# 3d–4s and 4d–5s competition: promotion energy versus orbital energies

## Statement

Consider an atom with a closed core, one d subshell and one s subshell: 3d and 4s in the first transition series, 4d and 5s in the second. Let $E(d^ps^q)$ be the configuration-average energy with $p$ electrons in the d subshell and $q$ in the s subshell, all configurations being built from the same radial functions. Let $(dd)$, $(ds)$ and $(ss)$ be the mean interaction energies of one pair of electrons in the subshells named. Let $\varepsilon_d$ and $\varepsilon_s$ be the orbital energies **in the configuration $d^ns^2$**, with $1\le n\le 9$.

**First promotion.** The energy needed to move one electron from s to d is

$$\Delta_1\equiv E(d^{n+1}s)-E(d^ns^2)=\varepsilon_d-\varepsilon_s+(dd)-(ds).\tag{1}$$

Define the orbital gap $\delta$ and the repulsion excess $W$ by

$$\delta=\varepsilon_s-\varepsilon_d,\qquad W=(dd)-(ds),\qquad\text{so that}\qquad \Delta_1=W-\delta.\tag{2}$$

The configuration $d^ns^2$ lies below $d^{n+1}s$ when $W>\delta$. In the window $0<\delta<W$ it is the lower of the two although the d orbital energy lies below the s orbital energy.

**Second promotion.** For $n\le 8$,

$$\Delta_2\equiv E(d^{n+2})-E(d^{n+1}s)=\Delta_1+C,\qquad C=(dd)-2(ds)+(ss).\tag{3}$$

If $C>0$, the lowest of the three configurations is $d^ns^2$ for $\delta<W$, $d^{n+1}s$ for $W<\delta<W+C$, and $d^{n+2}$ for $\delta>W+C$.

**Pair energies.** In terms of the Slater integrals $F^k$ and $G^k$, defined in step 2,

$$\begin{aligned}(dd)&=F^0(dd)-\tfrac{2}{63}\left[F^2(dd)+F^4(dd)\right],\\ (ds)&=F^0(ds)-\tfrac1{10}G^2(ds),\\ (ss)&=F^0(ss).\end{aligned}\tag{4}$$

## Premises and conventions

The results hold under the following four premises. Formulas are in atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees.

**Hamiltonian.** The electrons are nonrelativistic and move around a fixed point nucleus of charge $Z$:

$$H=\sum_i h(i)+\sum_{i<j}\frac1{r_{ij}},\qquad h=-\tfrac12\nabla^2-\frac Zr .$$

**Central-field orbitals.** A subshell $a$ of angular momentum $l_a$ consists of $g_a=2(2l_a+1)$ spin-orbitals $r^{-1}u_a(r)Y_{l_am}\chi_\sigma$, where $\chi_\sigma$ is a spin function. They share one real radial function with $\int_0^\infty u_a^2\,dr=1$. Radial functions of equal $l$ are orthogonal, so the spin-orbitals form an orthonormal set.

**Configuration average.** A configuration is a list of occupation numbers $q_a$. Its energy is the mean of $\langle D|H|D\rangle$ over all Slater determinants $D$ with those occupations. This mean is the trace of $H$ in the space of the determinants, divided by the dimension of that space. A trace is independent of the basis, so the mean also equals the average of the configuration's $LS$ term energies with weights $(2L+1)(2S+1)$. The words "lower" and "lowest" refer to this average throughout.

**Frozen orbitals.** The radial functions, those of the core included, are the same in all configurations that are compared.

The orbital energy of an occupied subshell is defined as the energy of the configuration minus the energy of the ion that has one electron fewer in that subshell, with frozen orbitals. A more negative orbital energy therefore means a larger removal energy.

## Proof

### 1. The average energy is a sum over pairs

For a determinant of orthonormal spin-orbitals, the Slater–Condon rule gives

$$\langle D|H|D\rangle=\sum_i\langle i|h|i\rangle+\sum_{i<j}(J_{ij}-K_{ij}).$$

The sums run over the occupied spin-orbitals. The direct integral is $J_{ij}=\langle ij|r_{12}^{-1}|ij\rangle$ and the exchange integral is $K_{ij}=\langle ij|r_{12}^{-1}|ji\rangle$. Since $h$ is spherically symmetric and free of spin, $\langle i|h|i\rangle$ has one value $h_a$ throughout subshell $a$.

To average this expression we need the fraction of determinants that contain a given pair. A subshell with $g$ places and $q$ electrons can be filled in $\binom gq$ ways. If two specified places are occupied, the remaining electrons can be arranged in $\binom{g-2}{q-2}$ ways. A given pair within the subshell thus occurs in the fraction

$$\binom{g-2}{q-2}\Big/\binom gq=\frac{q(q-1)}{g(g-1)}$$

of the determinants, and the right side correctly vanishes for $q<2$. In the same way a single specified place is occupied in the fraction $\binom{g-1}{q-1}/\binom gq=q/g$. Different subshells are filled independently, so a given pair with one member in $a$ and one in $b$ occurs in the fraction $q_aq_b/(g_ag_b)$.

Define the pair energies as means over all distinct pairs of spin-orbitals:

$$(aa)=\frac{1}{g_a(g_a-1)}\sum_{\substack{i,j\in a\\ i\ne j}}(J_{ij}-K_{ij}),\qquad (ab)=\frac1{g_ag_b}\sum_{i\in a}\sum_{j\in b}(J_{ij}-K_{ij})\quad(a\neq b).$$

The first sum counts each pair twice, as does its denominator. Multiplying each $J_{ij}-K_{ij}$ by the fraction of determinants in which it occurs gives

$$E=\sum_a q_ah_a+\sum_a\frac{q_a(q_a-1)}2\,(aa)+\sum_{a<b}q_aq_b\,(ab).\tag{5}$$

The pair energies are fixed by the radial functions and do not contain the occupation numbers. With frozen orbitals they are the same in every configuration.

### 2. The pair energies in terms of Slater integrals

Let $\omega$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, let $r_<$ and $r_>$ be the smaller and the larger radius, and let $P_k$ be the Legendre polynomials. The multipole expansion and the addition theorem of the spherical harmonics read

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\cos\omega),\qquad \sum_mY_{lm}^*(\hat{\mathbf r}_1)Y_{lm}(\hat{\mathbf r}_2)=\frac{2l+1}{4\pi}P_l(\cos\omega).$$

The radial integrations lead to the Slater integrals

$$F^k(ab)=\int_0^\infty\!\!\int_0^\infty u_a^2(r_1)\,u_b^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2,$$

$$G^k(ab)=\int_0^\infty\!\!\int_0^\infty u_a(r_1)u_b(r_1)\,u_a(r_2)u_b(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2,$$

for which $G^k(aa)=F^k(aa)$.

*Direct part.* At $\omega=0$ the addition theorem shows that the summed density of all spin-orbitals of subshell $a$ is spherical and equal to $g_au_a^2/(4\pi r^2)$. The angular mean of $P_k$ vanishes for $k>0$, which leaves the term $k=0$:

$$\sum_{i\in a}\sum_{j\in b}J_{ij}=g_ag_bF^0(ab).$$

*Exchange part.* The integral $K_{ij}$ vanishes for opposite spins, and the two cases of equal spin give a factor 2. By the addition theorem, the sums over the two magnetic quantum numbers give $(2l_a+1)(2l_b+1)P_{l_a}P_{l_b}/(4\pi)^2$. The integral of a function of $x=\cos\omega$ over both directions is $8\pi^2$ times its integral over $x$. Collecting these factors,

$$\sum_{i\in a}\sum_{j\in b}K_{ij}=\frac{g_ag_b}2\sum_kc_kG^k(ab),\qquad c_k=\frac12\int_{-1}^1P_{l_a}P_{l_b}P_k\,dx.$$

For two different subshells, division by $g_ag_b$ gives

$$(ab)=F^0(ab)-\tfrac12\sum_kc_kG^k(ab).\tag{6}$$

Within one subshell the terms $i=j$ may be included in the sum, because $J_{ii}=K_{ii}$. Orthogonality of the Legendre polynomials gives $c_0=1/(2l_a+1)=2/g_a$. The sum of $J_{ij}-K_{ij}$ is then $g_a^2\left[(1-1/g_a)F^0-\tfrac12\sum_{k>0}c_kF^k\right]$, and division by $g_a(g_a-1)$ gives

$$(aa)=F^0(aa)-\frac{g_a}{2(g_a-1)}\sum_{k>0}c_kF^k(aa).\tag{7}$$

The coefficients follow from $\tfrac12\int_{-1}^1P_kP_{k'}\,dx=\delta_{kk'}/(2k+1)$, with $\delta_{kk'}$ the Kronecker symbol.

- For two s electrons, $c_k=0$ for all $k>0$, so $(ss)=F^0(ss)$.
- For a d and an s electron, $c_2=\tfrac15$ and the other coefficients vanish. Equation (6) gives the term $-\tfrac1{10}G^2(ds)$.
- For two d electrons, $P_2^2=\tfrac15+\tfrac27P_2+\tfrac{18}{35}P_4$, so $c_2=c_4=\tfrac2{35}$. With $g_d=10$ the prefactor in (7) is $\tfrac59$, and $\tfrac59\cdot\tfrac2{35}=\tfrac2{63}$.

This proves (4).

### 3. The energy of $d^ps^q$

The terms of (5) that involve core subshells alone add up to a constant $E_c$. The interaction of a valence electron with the core is linear in the valence occupation, so it can be joined to the one-electron energy:

$$I_a=h_a+\sum_{b\in\text{core}}g_b\,(ab),\qquad a=d,\ s.$$

Equation (5) becomes

$$E(d^ps^q)=E_c+pI_d+qI_s+\frac{p(p-1)}2(dd)+pq\,(ds)+\frac{q(q-1)}2(ss).\tag{8}$$

Because the orbitals are frozen, the six quantities $E_c$, $I_d$, $I_s$, $(dd)$, $(ds)$ and $(ss)$ are independent of $p$ and $q$.

### 4. The orbital energies

Lowering $q_a$ by one in (5) removes one term $h_a$, $q_a-1$ pairs within the subshell, and $q_b$ pairs with each other subshell $b$. Hence

$$\varepsilon_a=h_a+(q_a-1)(aa)+\sum_{b\ne a}q_b\,(ab).\tag{9}$$

In the configuration $d^ns^2$ this reads

$$\varepsilon_d=I_d+(n-1)(dd)+2(ds),\qquad \varepsilon_s=I_s+n\,(ds)+(ss).\tag{10}$$

If the radial functions make the average energy stationary, these quantities are the diagonal Lagrange multipliers of the configuration-average Hartree–Fock equations. To see this, impose normalisation by subtracting $\sum_aq_a\lambda_a\int u_a^2\,dr$ from (5), and impose orthogonality by further multiplier terms. The resulting functional is stationary under every variation, including $u_a\to t\,u_a$. This variation multiplies $h_a$, each $(ab)$ with $b\neq a$ and the norm by $t^2$. It multiplies $(aa)$ by $t^4$ and leaves the overlaps at zero. The derivative at $t=1$ must vanish:

$$2q_a\Big[h_a+(q_a-1)(aa)+\sum_{b\ne a}q_b\,(ab)-\lambda_a\Big]=0.$$

Comparison with (9) gives $\lambda_a=\varepsilon_a$. Equations (5) to (10) were obtained without stationarity and hold for any frozen set of radial functions.

### 5. The first promotion

Equation (8) gives

$$E(d^ns^2)=E_c+nI_d+2I_s+\frac{n(n-1)}2(dd)+2n\,(ds)+(ss),$$

$$E(d^{n+1}s)=E_c+(n+1)I_d+I_s+\frac{n(n+1)}2(dd)+(n+1)(ds).$$

Their difference is

$$\Delta_1=I_d-I_s+n\,(dd)-(n-1)(ds)-(ss).\tag{11}$$

The difference of the orbital energies (10) is

$$\varepsilon_d-\varepsilon_s=I_d-I_s+(n-1)(dd)-(n-2)(ds)-(ss).\tag{12}$$

Subtracting (12) from (11) leaves $(dd)-(ds)$, which proves (1) and (2).

The origin of the extra term appears when the promotion is done in two stages. Removing an s electron from $d^ns^2$ changes the energy by $-\varepsilon_s$ and leaves the ion $d^ns$. An electron added to the d subshell of this ion has $n$ d partners and one s partner. The energy $\varepsilon_d$, however, belongs to an electron with $n-1$ d partners and two s partners. The added electron has one d partner more and one s partner fewer, so it contributes $\varepsilon_d+(dd)-(ds)$.

The same result can be written with the orbital energies of the final configuration $d^{n+1}s$, marked by primes. From (9), $\varepsilon_d'=I_d+n\,(dd)+(ds)$ and $\varepsilon_s'=I_s+(n+1)(ds)$. Comparison with (11) gives

$$\Delta_1=\varepsilon_d'-\varepsilon_s=\varepsilon_d'-\varepsilon_s'+(ds)-(ss).\tag{13}$$

Thus the promotion energy equals the d orbital energy of the final configuration minus the s orbital energy of the initial one. When both orbital energies are taken in one configuration, a pair term must be added, and this term depends on which configuration is chosen.

### 6. The second promotion and the lowest configuration

From (8),

$$E(d^{n+2})=E_c+(n+2)I_d+\frac{(n+1)(n+2)}2(dd),$$

and therefore

$$\Delta_2=I_d-I_s+(n+1)(dd)-(n+1)(ds).$$

Subtracting (11) gives $\Delta_2-\Delta_1=(dd)-2(ds)+(ss)=C$, which proves (3).

Measured from $d^ns^2$, the three configurations have the energies $0$, $\Delta_1$ and $\Delta_1+\Delta_2$, with $\Delta_1=W-\delta$ and $\Delta_2=W+C-\delta$. For $C>0$ there are three cases.

- If $\delta<W$, both promotions cost energy and $d^ns^2$ is lowest.
- If $W<\delta<W+C$, the first promotion releases energy and the second costs energy, so $d^{n+1}s$ is lowest.
- If $\delta>W+C$, both promotions release energy and $d^{n+2}$ is lowest.

This completes the proof of the statement.

## Two consequences

**A sufficiently compact d subshell opens the window.** Each $K_{ij}$ is the Coulomb integral of an overlap density with its complex conjugate. It is non-negative because the Fourier transform of $1/r$ is positive. Hence $(ds)\le F^0(ds)$. Also $1/r_>\le1/r_2$, so $F^0(ds)\le\langle1/r\rangle_s$, where $\langle1/r\rangle_s=\int_0^\infty u_s^2\,dr/r$. Together these give

$$W\ge(dd)-\langle1/r\rangle_s.\tag{14}$$

Since $r_<\le r_>$, we have $F^k\le F^0$, and (4) shows that $(dd)$ is positive. The contraction $u_d(r)\to\kappa^{1/2}u_d(\kappa r)$ preserves the norm. A change of integration variables shows that it multiplies every $F^k(dd)$, and so $(dd)$, by $\kappa$. At fixed $u_s$ the right side of (14) therefore grows linearly with $\kappa$, and $W$ is positive for sufficiently large $\kappa$.

**The frozen result bounds the relaxed one.** Suppose that the frozen radial functions minimise $E(d^ns^2)$. Minimising $E(d^{n+1}s)$ separately cannot raise that energy, because the frozen set is among the admissible ones. The difference of the two separately minimised averages thus obeys

$$\Delta_1^{\text{relaxed}}\le W-\delta.$$

For such functions, $\delta>W$ implies that $d^{n+1}s$ lies below $d^ns^2$ after relaxation as well.

## Illustration: a model of the series Y to Pd

The atoms from Y ($Z=39$) to Pd ($Z=46$) have $n+2$ electrons outside a closed core of 36 electrons, with $n=Z-38$ running from 1 to 8. We describe them by (8), treating the core through the parameters $I_d$ and $I_s$. All results below belong to this model; the element symbols label the electron counts.

### Assumed parameters

The 4d and 5s functions are taken to be nodeless:

$$u(r)=A\,r^\nu e^{-\zeta r},\qquad A^2=\frac{(2\zeta)^{2\nu+1}}{(2\nu)!},$$

with $\nu=4$ for d and $\nu=5$ for s. The d and s orbitals are orthogonal through their angular factors. The assumed exponents, the same for all eight atoms, are $\zeta_d$ = 2.5 and $\zeta_s$ = 1.4 in units of $1/a_0$. To isolate the effect of the d–d repulsion, this *diffuse* d function is compared with a *compact* one of assumed exponent $\zeta_d$ = 3.5 in the same units.

The orbital gap is assumed to rise linearly along the series,

$$\delta=\delta_0+(n-1)\,\delta_1,$$

with assumed values $\delta_0$ = 1.0 eV and $\delta_1$ = 1.5 eV for both d functions. Through (12), this fixes $I_s-I_d$ for each atom and each d function.

### Pair energies

Each Slater integral splits into the regions $r_1>r_2$ and $r_2>r_1$. For integers $M>k$ and $N\ge0$, repeated integration by parts of the inner integral gives

$$\begin{aligned}T_k(M,\alpha;N,\beta)&\equiv\int_0^\infty dr_2\,r_2^{N+k}e^{-\beta r_2}\int_{r_2}^\infty dr_1\,r_1^{M-k-1}e^{-\alpha r_1}\\ &=\sum_{j=0}^{M-k-1}\frac{(M-k-1)!\,(N+k+j)!}{j!\,\alpha^{M-k-j}\,(\alpha+\beta)^{N+k+j+1}}.\end{aligned}$$

The integrals needed in (4) are then

$$\begin{aligned}F^k(dd)&=2A_d^4\,T_k(8,2\zeta_d;8,2\zeta_d),\\ F^0(ss)&=2A_s^4\,T_0(10,2\zeta_s;10,2\zeta_s),\\ F^0(ds)&=A_d^2A_s^2\left[T_0(8,2\zeta_d;10,2\zeta_s)+T_0(10,2\zeta_s;8,2\zeta_d)\right],\\ G^2(ds)&=2A_d^2A_s^2\,T_2(9,\zeta_d+\zeta_s;9,\zeta_d+\zeta_s).\end{aligned}$$

| Quantity (eV) | Diffuse d | Compact d |
|---|---|---|
| $F^0(dd)$ | 13.67 | 19.13 |
| $F^2(dd)$ | 7.66 | 10.72 |
| $F^4(dd)$ | 5.12 | 7.16 |
| $F^0(ds)$ | 7.52 | 7.60 |
| $G^2(ds)$ | 1.21 | 0.33 |
| $(dd)$ | 13.26 | 18.57 |
| $(ds)$ | 7.40 | 7.57 |
| $(ss)$ | 6.28 | 6.28 |
| $W$ | 5.86 | 11.00 |
| $C$ | 4.73 | 9.70 |

Both $W$ and $C$ are positive for both functions, so the three cases of step 6 apply. In going from the compact to the diffuse function, $(dd)$ falls by 5.30 eV and $(ds)$ by 0.17 eV. The window therefore narrows by 5.14 eV.

### Promotion energies

Equations (2) and (3) give the following values, in eV, for the diffuse d function.

| Atom | $n$ | $\delta$ | $\Delta_1$ | $\Delta_2$ | Lowest in the model |
|---|---|---|---|---|---|
| Y | 1 | 1.00 | 4.86 | 9.59 | $d^1s^2$ |
| Zr | 2 | 2.50 | 3.36 | 8.09 | $d^2s^2$ |
| Nb | 3 | 4.00 | 1.86 | 6.59 | $d^3s^2$ |
| Mo | 4 | 5.50 | 0.36 | 5.09 | $d^4s^2$ |
| Tc | 5 | 7.00 | -1.14 | 3.59 | $d^6s$ |
| Ru | 6 | 8.50 | -2.64 | 2.09 | $d^7s$ |
| Rh | 7 | 10.00 | -4.14 | 0.59 | $d^8s$ |
| Pd | 8 | 11.50 | -5.64 | -0.91 | $d^{10}$ |

The d orbital energy lies below the s orbital energy in every row, yet $d^ns^2$ is lowest for $n=1$ to 4. At $n=4$ the orbital energies alone would suggest a gain of 5.50 eV on promotion. Replacing an s partner by a d partner costs 5.86 eV, so the promotion raises the energy by 0.36 eV. From $n=5$ the gap exceeds $W$. At $n=8$ it also exceeds $W+C$ = 10.59 eV, and the s subshell empties.

With the compact d function and the same gaps, $\Delta_1$ is still positive at $n=7$, where it is 1.00 eV. At $n=8$, $\Delta_1$ = -0.50 eV and $\Delta_2$ = 9.20 eV, so $d^9s$ is lowest. At equal orbital gaps, the smaller d–d repulsion of the diffuse function thus moves the first promotion from $n=8$ to $n=5$ and brings the second promotion within the series.

The orbital gap $\delta$ is varied continuously in the figure, which shows the energies $0$, $\Delta_1$ and $\Delta_1+\Delta_2$ of the three configurations at fixed pair energies; the lines are the same for every $n\le 8$. For the diffuse d function, the lowest line changes from $d^ns^2$ to $d^{n+1}s$ at $\delta=W$ = 5.86 eV and to $d^{n+2}$ at $\delta=W+C$ = 10.59 eV. For the compact function the $d^{n+1}s$ line lies higher and does not fall below $d^ns^2$ until $\delta$ = 11.00 eV.

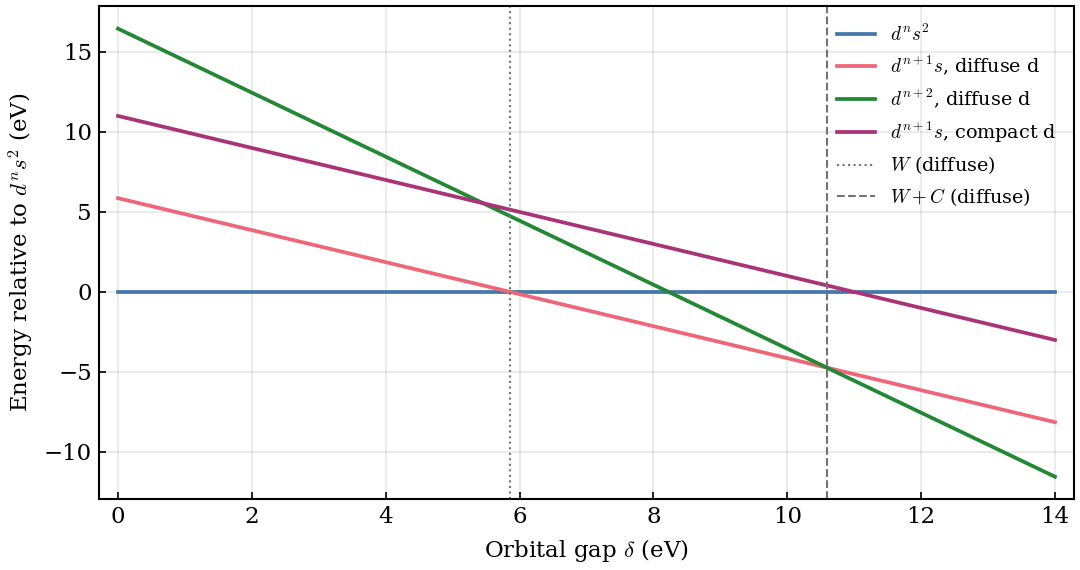

